# When does a sixth-order Landau film give two separate loops and return to P = 0?

**Question.** I describe a 10 nm film of pure tetragonal ZrO₂ by the energy density

$$g(P)=\tfrac12 aP^2+\tfrac14 bP^4+\tfrac16 cP^6-EP,\qquad a>0,\; b<0,\; c>0,$$

with $P=0$ as the tetragonal state. I want one hysteresis loop at positive field, its mirror image at negative field, and no polar state left over at zero field. Which coefficients allow this, and what happens when I thin the film or an interface layer forms?

---

## Answer

One number decides, $r=ac/b^2$. Both switching fields of the positive loop are positive exactly for

$$\boxed{\tfrac14<\frac{ac}{b^2}<\tfrac9{20}}$$

The premises are: SI units, uniform $P$ along the field, slow driving, overdamped motion, and no nucleation or thermal activation, so a state survives until its energy minimum disappears. The electrodes are ideal and have equal work functions. The coefficients depend on neither field nor thickness.

### One dimensionless group

Polarisation and field provide two independent units, and there are three coefficients, so one group remains. With

$$P_0=\sqrt{|b|/c},\qquad E_0=|b|P_0^3,\qquad p=P/P_0,\qquad e=E/E_0,$$

the stationary condition $g'(P)=0$ becomes

$$e(p)=rp-p^3+p^5 .$$

### Where the window comes from

A state is stable where $de/dp>0$. Put $u=p^2$. The slope $r-3u+5u^2$ vanishes at

$$u_\mp=\frac{3\mp\sqrt{9-20r}}{10}.$$

These are two distinct positive values for $0<r<9/20$. The rising branch through $p=0$ ends at $u_-$, and the polar branch, followed downwards in field, ends at $u_+$. For $r\ge 9/20$ the curve is monotonic and there is no hysteresis.

Substituting $r=3u-5u^2$ gives both switching fields:

$$e_\uparrow=2u_-^{3/2}(1-2u_-),\qquad e_\downarrow=2u_+^{3/2}(1-2u_+).$$

Since $u_-<3/10$, $e_\uparrow$ is positive. The return field $e_\downarrow$ is positive when $u_+<1/2$, which means $r>1/4$. The zero-field states confirm this:

$$\frac{e}{p}=\left(u-\tfrac12\right)^2+r-\tfrac14 .$$

For $r>1/4$ this never vanishes, so $P=0$ is the sole stationary state at $E=0$. At $r=1/4$ the polar point is an inflection of the energy and the loop reaches zero field, so the endpoint is excluded.

### All the crossovers

Two more thresholds lie below the window. At zero field, in units of $|b|P_0^4$, the energy is

$$\frac{p^2}{6}\left(p^2-\tfrac34\right)^2+\frac{p^2}{2}\left(r-\tfrac3{16}\right),$$

so the polar and nonpolar minima have equal energy at $r=3/16$.

At $r=1/5$, direct substitution gives $e_\uparrow=-e_\downarrow=2/(25\sqrt5)$. Because $de/dp=0$ at a switching point, $de_{\uparrow,\downarrow}/dr=p_\mp$. The sum $e_\uparrow+e_\downarrow$ therefore grows with $r$ and changes sign once. Below $1/5$ the nonpolar branch has already ended when the polar branch fails, and $P$ switches straight to the opposite polar state.

The plot below shows the two switching fields of the positive loop against $r$, together with $-e_\uparrow$, where the nonpolar branch ends on the negative side. The return field $e_\downarrow$ crosses $-e_\uparrow$ at $r=1/5$ and zero at $r=1/4$. From there both fields of the positive loop are positive, until they meet at $r=9/20$ and the loop closes.

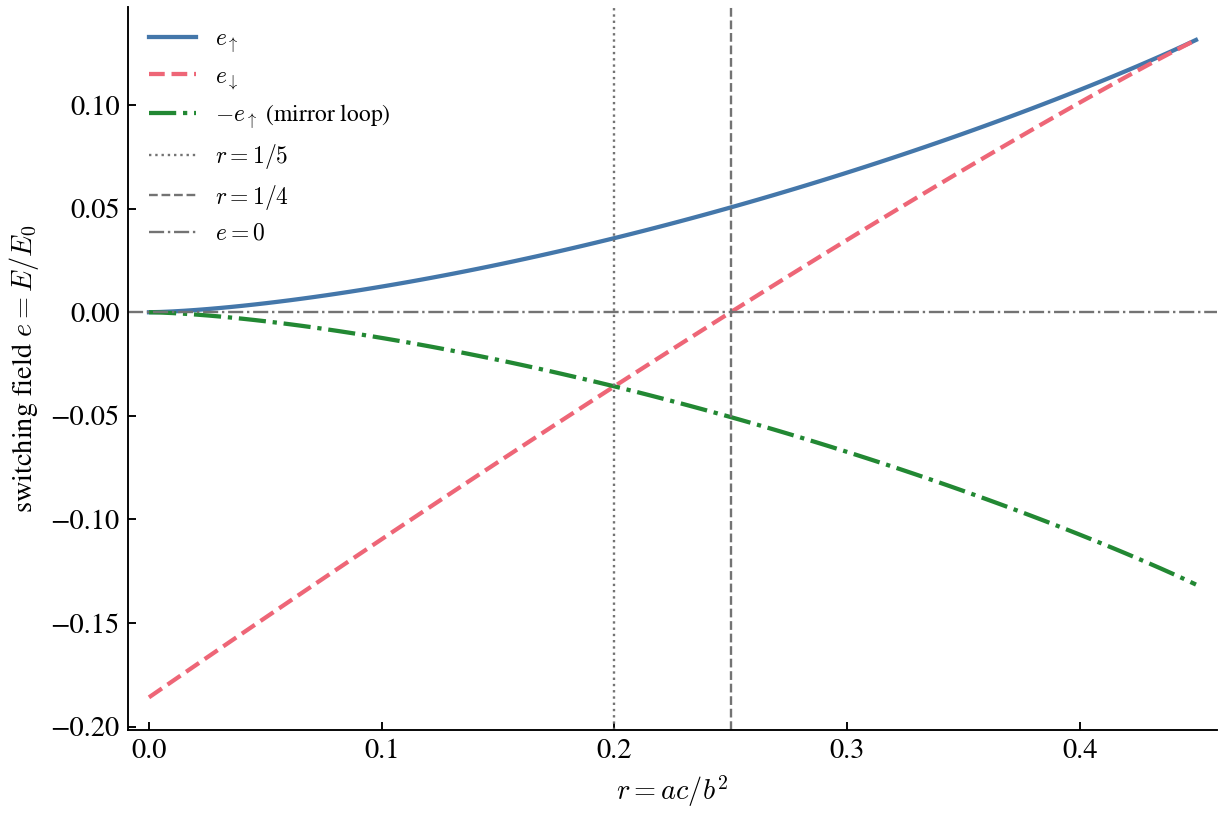

| Range of $r$ | Response to a full field cycle |
|---|---|
| $0<r<1/5$ | single loop |
| $1/5<r<1/4$ | two steps per sweep, polar state retained at $E=0$ |
| $1/4<r<9/20$ | two separate loops, return to $P=0$ |
| $r\geq 9/20$ | no hysteresis |

For each coefficient with the other two fixed, the window reads

$$\frac{b^2}{4c}<a<\frac{9b^2}{20c},\qquad \frac{2\sqrt{5ac}}{3}<|b|<2\sqrt{ac},\qquad \frac{b^2}{4a}<c<\frac{9b^2}{20a}.$$

### Behaviour near the edges

**Lower edge.** Let $r=1/4+\epsilon$. Then $u_+=1/2-\epsilon/2+O(\epsilon^2)$, and integrating $de_\downarrow/dr=p_+$ gives

$$e_\downarrow=\frac{\epsilon}{\sqrt2}\left[1-\frac{\epsilon}{4}+O(\epsilon^2)\right].$$

**Upper edge.** Let $r=9/20-\delta$ and $y=\sqrt{20\delta}/3$. The loop width $w=e_\uparrow-e_\downarrow$ obeys

$$\frac{dw}{d\delta}=p_+-p_-=\sqrt{\tfrac3{10}}\left(y+\frac{y^3}{8}+\dots\right),$$

which integrates to

$$w=\frac{2\sqrt6}{9}\,\delta^{3/2}\left[1+\frac{\delta}{6}+O(\delta^2)\right].$$

The return field thus opens linearly, while the width closes with exponent $3/2$.

### Small and large coefficients

**Small $a$, large $|b|$ or small $c$** all mean $r\to0$. Then $u_-=r/3+5r^2/27+\dots$, and

$$E_\uparrow=\frac{2a^{3/2}}{3\sqrt{3|b|}}\left(1+\frac r6+\dots\right),$$

$$E_\downarrow=-E_0\left[\frac25\left(\frac35\right)^{3/2}-\sqrt{\frac35}\,r+\dots\right].$$

To leading order, $c$ drops out of the upward field.

**The opposite limits** have no hysteresis. At fixed $E>0$, linearising around the dominant balance gives:

- Large $a$: $P=E/a+|b|E^3/a^4+\dots$
- Small $|b|$: $P=P_b+|b|P_b^3/(a+5cP_b^4)+\dots$, where $aP_b+cP_b^5=E$.
- Large $c$: $P=P_c-a/(5cP_c^3)+\dots$, where $P_c=(E/c)^{1/5}$.

### Thickness and an interface layer

Without an interface layer, $V=Ed$: thickness rescales the voltages and leaves $r$ alone. Now add a linear, charge-free layer of thickness $t$ and relative permittivity $k$ in series. Then

$$V=dE+tE_i,\qquad \varepsilon_0E+P=k\varepsilon_0E_i .$$

Eliminating $E_i$ and inserting $E=aP+bP^3+cP^5$ gives

$$\frac{V}{d+t/k}=(a+\Delta a)P+bP^3+cP^5,\qquad \Delta a=\frac{t}{\varepsilon_0(kd+t)} .$$

The earlier results hold with $a\to a+\Delta a$ and voltages $V=(d+t/k)E$. The two regimes meet around $kd=t$:

- Thick film, $kd\gg t$: $\Delta a=\dfrac{t}{\varepsilon_0kd}\left(1-\dfrac{t}{kd}+\dots\right)$
- Thin film, $kd\ll t$: $\Delta a=\dfrac1{\varepsilon_0}\left(1-\dfrac{kd}{t}+\dots\right)$

Thinning raises the effective $r$. A film that starts inside the window loses its hysteresis at

$$d_{\min}=\frac tk\left(\frac1{\varepsilon_0A}-1\right),\qquad A=\frac{9b^2}{20c}-a,$$

provided $0<\varepsilon_0A<1$.

### Numbers for a 10 nm model film

I assume $a=$ 3 × 10⁹ V m/C, $|b|=$ 10¹¹ V m⁵/C³ and $c=$ 10¹² V m⁹/C⁵. For the second case I also assume an interface layer with $t=$ 0.5 nm and $k=$ 10. The results belong to this model and are not measured properties of ZrO₂.

The scales are $P_0=$ 0.316 C/m² and $E_0=$ 3.16 × 10⁹ V/m.

| Quantity | No interface layer | With interface layer |
|---|---|---|
| effective $r$ | 0.300 | 0.356 |
| upward switching voltage (V) | 2.13 | 2.82 |
| return voltage (V) | 1.10 | 2.31 |
| loop width (V) | 1.03 | 0.505 |

Both cases lie inside the window. Without the layer, the two-term upper-edge formula gives a width of 1.02 V.

With the layer held fixed, the model reaches $r=9/20$ at $d_{\min}=$ 3.71 nm. At that thickness and below, the double loop is gone: the interface layer, through $\Delta a$, sets the scaling limit.